# Appendix A. Mass and gauge corrections to the g factor of hydrogen: a wrong comparison and its repair

The Dirac equation binds an electron to a fixed point charge with a $g$ factor below 2. Section A.2 sets that value directly against a reading for the hydrogen atom, and **the conclusion it reaches is wrong**.

## A.1 Conventions

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which $c=1/\alpha$ and $\mu_B=1/2$. The electron has charge $-1$ and spin $S=1/2$, with spin operator $\mathbf s=\boldsymbol\sigma/2$. The vector $\mathbf r$ points from the nucleus to the electron. For a nucleus fixed at the origin in a uniform field $\mathbf B$, the kinetic momentum of the electron is $\boldsymbol\pi=\mathbf p+\mathbf A$, with $\mathbf A=\tfrac12\mathbf B\times\mathbf r$.

The field is weak, and the $g$ tensor is defined by the spin-dependent energy linear in $\mathbf B$,

$$
H_Z=\tfrac12\sum_{kl}B_k\,g_{kl}\,s_l , \tag{A1}
$$

so that $g$ is positive. The nucleus is a point charge $Z$ with $Z\alpha<1$. Its spin is left out, so $g$ refers to the electron Zeeman term without the hyperfine term. The orbitals are hydrogenic $ns$ orbitals.

The constants are $1/\alpha$ = 137.036, the proton mass in electron masses, $M$ = 1836.15, and the free-electron value $g_e=2(1+a)$ = 2.002319304. The anomaly is therefore $a$ = 0.00115965.

For the $1s$ state of hydrogen we take a made-up reading, $g_{\rm read}$ = 2.002283853. It is chosen to agree with the mended result of Section A.5, so it illustrates the comparison and is no evidence for that result.

## A.2 The attempt (wrong)

**Step 1: the two corrections.** Through order $\alpha^2$ and first order in $\mathbf B$, the Foldy–Wouthuysen reduction of the Dirac equation for a fixed nucleus gives the spin-dependent Hamiltonian

$$
H_s=(1-\alpha^2T)\,\mathbf s\cdot\mathbf B+\frac{\alpha^2Z}{2r^3}\,\mathbf s\cdot(\mathbf r\times\boldsymbol\pi),\qquad T=\tfrac12p^2 . \tag{A2}
$$

With $\mathbf l=\mathbf r\times\mathbf p$, the vector product is

$$
\mathbf r\times\boldsymbol\pi=\mathbf l+\tfrac12\left[r^2\mathbf B-\mathbf r(\mathbf r\cdot\mathbf B)\right].
$$

The operator $\mathbf l$ annihilates an $ns$ orbital. The spin–orbit term therefore contributes nothing, either in first order or in its cross term with the orbital Zeeman operator $\tfrac12\mathbf B\cdot\mathbf l$. The leading term $\mathbf s\cdot\mathbf B$ does not act on the orbital, so spin-free corrections to the orbital leave $g$ unchanged at this order. Two expectation values remain. Comparison with (A1), with $g_0=2$ for the free Dirac electron, gives the mass and gauge corrections

$$
\Delta g^{\rm mass}_{kl}=-\alpha^2g_0\langle T\rangle\,\delta_{kl}, \tag{A3}
$$

$$
\Delta g^{\rm gauge}_{kl}=\alpha^2\,\frac{g_0}{4}\left\langle\frac{Z\,(r^2\delta_{kl}-r_kr_l)}{r^3}\right\rangle . \tag{A4}
$$

**Step 2: hydrogenic orbitals.** In a spherical state $r_kr_l$ averages to $\tfrac13r^2\delta_{kl}$, so both tensors are isotropic. The virial theorem at energy $-Z^2/(2n^2)$ gives $\langle T\rangle=Z^2/(2n^2)$ and $\langle Z/r\rangle=Z^2/n^2$. Hence

$$
\Delta g^{\rm mass}+\Delta g^{\rm gauge}=\left(-1+\frac13\right)\frac{(Z\alpha)^2}{n^2}=-\frac23\,\frac{(Z\alpha)^2}{n^2}. \tag{A5}
$$

**Step 3: the four-component result.** Put $w=\sqrt{1-(Z\alpha)^2}$ and $\lambda=Z\alpha/(1+w)$. The Dirac $1s$ state is

$$
\psi=f(r)\begin{pmatrix}\chi\\ i\lambda\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi\end{pmatrix},\qquad f\propto r^{w-1}e^{-Zr},
$$

where $\chi$ is a normalised two-component spinor. The field adds the operator $c\,\boldsymbol\alpha_D\cdot\mathbf A$, with $\boldsymbol\alpha_D$ the Dirac matrices. Writing $\langle\boldsymbol\sigma\rangle=\chi^\dagger\boldsymbol\sigma\chi$, we have $\psi^\dagger\boldsymbol\alpha_D\psi=2\lambda f^2\,\langle\boldsymbol\sigma\rangle\times\hat{\mathbf r}$. After the angular average the first-order energy is

$$
\frac{2}{3\alpha}\,\frac{\lambda}{1+\lambda^2}\,\langle r\rangle\;\mathbf B\cdot\langle\boldsymbol\sigma\rangle=\frac g4\,\mathbf B\cdot\langle\boldsymbol\sigma\rangle .
$$

Here $\lambda/(1+\lambda^2)=Z\alpha/2$, and the mean radius with weight $f^2$ is $\langle r\rangle=(2w+1)/(2Z)$. The result is Breit's formula,

$$
g_D=\frac23\left(1+2\sqrt{1-(Z\alpha)^2}\right)=2-\frac23(Z\alpha)^2-\frac16(Z\alpha)^4-\dots \tag{A6}
$$

Its term in $(Z\alpha)^2$ is (A5) for $n=1$. For hydrogen, $g_D$ = 1.999964499, and the leading relative shift is $-\alpha^2/3$ = -17.75 ppm.

**Step 4: the comparison.** Take $g_D$ as the prediction for the reading, and count the departure of each from 2 as the effect of binding:

$$
\frac{g_{\rm read}-2}{2}\overset{?}{=}\frac{g_D-2}{2}. \tag{A7}
$$

The left side is +1141.93 ppm and the right side is -17.75 ppm.

**Wrong answer.** Binding raises the $g$ factor of hydrogen. The sum of the mass and gauge corrections has the wrong sign and is too small by a factor of 64.3, and the theory lacks a binding term of 1159.7 ppm.

## A.3 The symptom

No nuclear charge reproduces the reading. Solving (A6) for the square root gives $w=(3g-2)/4$, and the reading yields $w$ = 1.001713. This exceeds 1 and requires $(Z\alpha)^2$ = −0.00343, a negative number. For any real charge with $Z\alpha<1$, formula (A6) gives $g_D\le2$, so an effective or screened charge cannot close the gap.

The limit $Z\to0$ shows where the gap comes from. A binding term vanishes with the binding, and (A6) duly tends to 2. An unbound electron, however, has $g=g_e$. The comparison thus fails with no nucleus present, by $g_e-2$ = 0.00231930. For hydrogen it fails by $g_{\rm read}-g_D$ = 0.00231935. Nearly all of the supposed binding term belongs to the free electron.

Set against the made-up hydrogen reading, the Dirac value $g_D$ of (A6) is too low at every nuclear charge $Z$ in the plot: it starts at 2 and falls further away as the binding grows. The rescaled curve $(1+a)\,g_D$ starts instead at $g_e$, higher by 0.00231930, and on this scale it meets the reading at $Z=1$. The small difference that remains there is the subject of Section A.6.

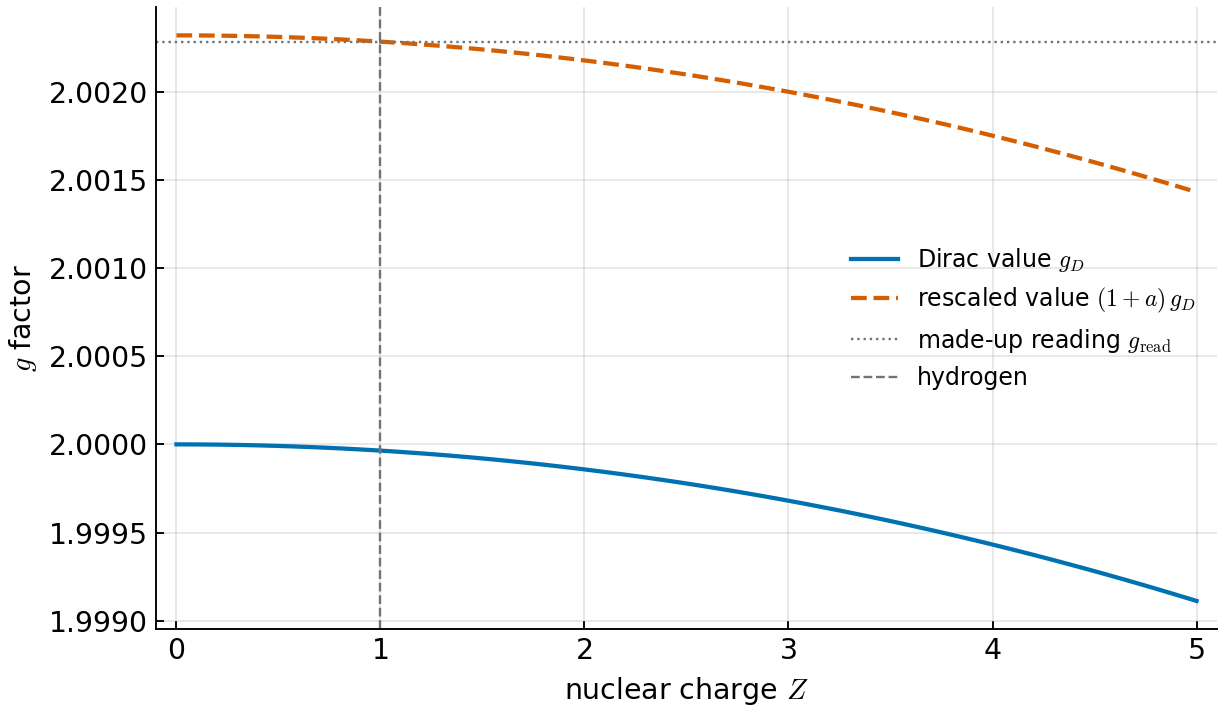

The difference between these two gaps is 5.0 × 10⁻⁸. It lies between $\alpha^2/M$ = 2.9 × 10⁻⁸ and $a\alpha^2$ = 6.2 × 10⁻⁸. Formula (A6) contains neither $M$ nor $a$, so it cannot supply a term of either kind.

## A.4 The faulty line

The fault is (A7). Steps 1 to 3 are correct for their premises, which are an electron with free $g$ factor 2 and a nucleus of infinite mass. Line (A7) identifies that model with an atom whose electron has an anomalous moment and whose nucleus recoils.

The binding shift of the atom must be counted from $g_e$, as $g/g_e-1$. The anomaly and the recoil must also be carried through the terms of order $\alpha^2$. Putting $g_e$ for $g_0$ in (A3) and (A4) would assume that the anomaly multiplies both corrections by $1+a$. The derivation below gives a different factor for each.

## A.5 The mended derivation

**Spin Hamiltonian.** We take the anomaly to keep its free value in the atom. The Thomas–Bargmann–Michel–Telegdi law describes the spin precession of an electron with velocity $\mathbf v$ and Lorentz factor $\gamma$ in local fields $\mathbf E$ and $\mathbf B_{\rm loc}$. It corresponds to

$$
H_s=\mathbf s\cdot\left[\left(a+\frac1\gamma\right)\mathbf B_{\rm loc}-\frac{a\gamma\,\alpha^2}{\gamma+1}\,\mathbf v\,(\mathbf v\cdot\mathbf B_{\rm loc})-\left(a+\frac1{\gamma+1}\right)\alpha^2\,\mathbf v\times\mathbf E\right]. \tag{A8}
$$

Now set $Z=1$ and let the proton move with velocity $\mathbf V$. To the order needed, its electric field is $\mathbf E=\mathbf r/r^3$, and its motion adds a magnetic field, so that $\mathbf B_{\rm loc}=\mathbf B+\alpha^2\,\mathbf V\times\mathbf E$. With $1/\gamma=1-\tfrac12\alpha^2v^2+\dots$, the expansion through order $\alpha^2$ is

$$
\begin{aligned}
H_s={}&(1+a)\,\mathbf s\cdot\mathbf B-\frac{\alpha^2}{2}\left[v^2\,\mathbf s\cdot\mathbf B+a\,(\mathbf s\cdot\mathbf v)(\mathbf v\cdot\mathbf B)\right]\\
&+\frac{\alpha^2}{r^3}\,\mathbf s\cdot\left[\left(\tfrac12+a\right)\mathbf r\times\mathbf v-(1+a)\,\mathbf r\times\mathbf V\right].
\end{aligned}\tag{A9}
$$

Each velocity is read as the kinetic momentum operator divided by the mass. For $a=0$ and $\mathbf V=0$, the terms through first order in $\mathbf B$ reproduce (A2).

**Two-body motion.** With the electron at $\mathbf r_e$ and the proton at $\mathbf r_N$, the kinetic momenta are $\mathbf p_e+\tfrac12\mathbf B\times\mathbf r_e$ and $\mathbf p_N-\tfrac12\mathbf B\times\mathbf r_N$. We take the atom at rest, in the state of zero pseudomomentum

$$
\Psi=\exp\left[-\tfrac i2(\mathbf B\times\mathbf r_N)\cdot\mathbf r_e\right]\phi(\mathbf r),\qquad \mathbf r=\mathbf r_e-\mathbf r_N .
$$

The gradient of the phase adds $-\tfrac12\mathbf B\times\mathbf r_N$ to $\mathbf p_e$ and $+\tfrac12\mathbf B\times\mathbf r_e$ to $\mathbf p_N$. Acting on $\phi$, with $\mathbf p=-i\nabla_{\mathbf r}$, the velocities become

$$
\mathbf v=\mathbf p+\tfrac12\mathbf B\times\mathbf r,\qquad \mathbf V=\frac1M\left(-\mathbf p+\tfrac12\mathbf B\times\mathbf r\right). \tag{A10}
$$

Define $\eta=1/(M+1)$ and the reduced mass $\mu=1-\eta$. Through first order in $\mathbf B$, the spin-free Hamiltonian is

$$
\tfrac12v^2+\tfrac12MV^2-\frac1r=\frac{p^2}{2\mu}-\frac1r+\frac12\left(1-\frac1M\right)\mathbf B\cdot\mathbf l .
$$

The last term again annihilates an $ns$ orbital. Thus $\phi$ is the hydrogenic orbital of mass $\mu$, with $\langle p^2\rangle=\mu^2/n^2$ and $\langle1/r\rangle=\mu/n^2$.

**The corrections.** Insert (A10) in (A9) and keep the terms linear in $\mathbf B$. In the first square bracket $\mathbf v$ may be replaced by $\mathbf p$, since that bracket already contains the field. Comparison with (A1) gives $g_{kl}=g_e\delta_{kl}+\Delta g^{\rm mass}_{kl}+\Delta g^{\rm gauge}_{kl}$, with

$$
\begin{aligned}
\Delta g^{\rm mass}_{kl}&=-\alpha^2\left\langle p^2\delta_{kl}+a\,p_kp_l\right\rangle,\\
\Delta g^{\rm gauge}_{kl}&=\alpha^2\left(\frac12+a-\frac{1+a}{M}\right)\left\langle\frac{r^2\delta_{kl}-r_kr_l}{r^3}\right\rangle .
\end{aligned}\tag{A11}
$$

For a fixed nucleus and a spherical state, the anomaly therefore multiplies the mass correction by $1+a/3$ and the gauge correction by $1+2a$. For finite $M$, the spherical averages and the relation $\mu/M=\eta$ give

$$
\begin{aligned}
g-g_e&=\frac{\alpha^2}{n^2}\left[-\left(1+\frac a3\right)\mu^2+\frac{1+2a}{3}\,\mu-\frac23(1+a)\,\eta\right]\\
&=\frac{\alpha^2}{n^2}\left[-\frac23+\frac a3+\rho\right],\qquad
\rho=\left(1-\frac{2a}{3}\right)\eta-\left(1+\frac a3\right)\eta^2 .
\end{aligned}\tag{A12}
$$

At $a=0$ and first order in $\eta$, the recoil term $\rho$ has three parts. The reduced momentum in the mass correction gives $+2\eta$, the larger orbit in the gauge correction gives $-\eta/3$, and the magnetic field of the moving proton gives $-2\eta/3$. Their sum is $+\eta$.

For $1s$, the part of (A12) that is independent of $a$ and $\eta$ is the expansion of (A6). Restoring that part in full gives the mended result,

$$
g_{\rm H}=g_D+2a+\alpha^2\left(\frac a3+\rho\right). \tag{A13}
$$

It holds in a weak field for an atom at rest with a spinless point nucleus. It contains the Dirac term to all orders in $\alpha$, and the dependence on $a$ and $\eta$ through order $\alpha^2$.

## A.6 The size of the error for hydrogen

With $\eta$ = 5.443 × 10⁻⁴, the contributions to $g_{\rm H}-2$ are as follows.

| Contribution | Expression | $10^6\times$ value | Contained in $g_D$ |
|---|---|---|---|
| Mass correction | $-\alpha^2$ | -53.2514 | yes |
| Gauge correction | $\alpha^2/3$ | 17.7505 | yes |
| Higher Dirac terms | $g_D-2+2\alpha^2/3$ | -0.0005 | yes |
| Free anomaly | $2a$ | 2319.3044 | no |
| Anomaly in the binding terms | $a\alpha^2/3$ | 0.0206 | no |
| Recoil | $\rho\,\alpha^2$ | 0.0289 | no |

They add up to $g_{\rm H}$ = 2.002283853. The prediction used in (A7) is too low by

$$
g_{\rm H}-g_D=2a+\alpha^2\left(\frac a3+\rho\right), \tag{A14}
$$

which is 0.00231935, or 1158.4 ppm of $g_{\rm H}$. This error is 65.3 times the Dirac binding shift $2-g_D$ that the comparison was meant to test.

In SI units, the electron Zeeman splitting equals $h\nu$ at the field $B=h\nu/(g\mu_B)$. At $\nu$ = 9.5 GHz this field is 338.990 mT for $g_{\rm H}$ and 339.383 mT for $g_D$. The slip places it 0.393 mT too high.

Rescaling the Dirac value to $(1+a)g_D$, which at order $\alpha^2$ amounts to putting $g_e$ for $g_0$ in (A3) and (A4), removes the term $2a$ from the error. Through order $\alpha^2$ it leaves

$$
g_{\rm H}-(1+a)\,g_D=\alpha^2(a+\rho). \tag{A15}
$$

Relative to $g_e$ this is 45.3 parts per billion, of which 30.8 come from the anomaly and 14.5 from recoil.

The quantity to set against the Dirac shift is the ratio to the free-electron value. Through order $\alpha^2$, and to first order in $a$ and $\eta$, (A12) gives for $1s$

$$
\frac{g_{\rm H}}{g_e}-1=\alpha^2\left(-\frac13+\frac a2+\frac\eta2\right). \tag{A16}
$$

Evaluated from (A13), this ratio shift is -17.7054 ppm, against -17.7507 ppm for $g_D/2-1$. Binding lowers the $g$ factor of hydrogen, and the mass and gauge value $-\alpha^2/3$ differs from the mended relative shift by 0.25 percent.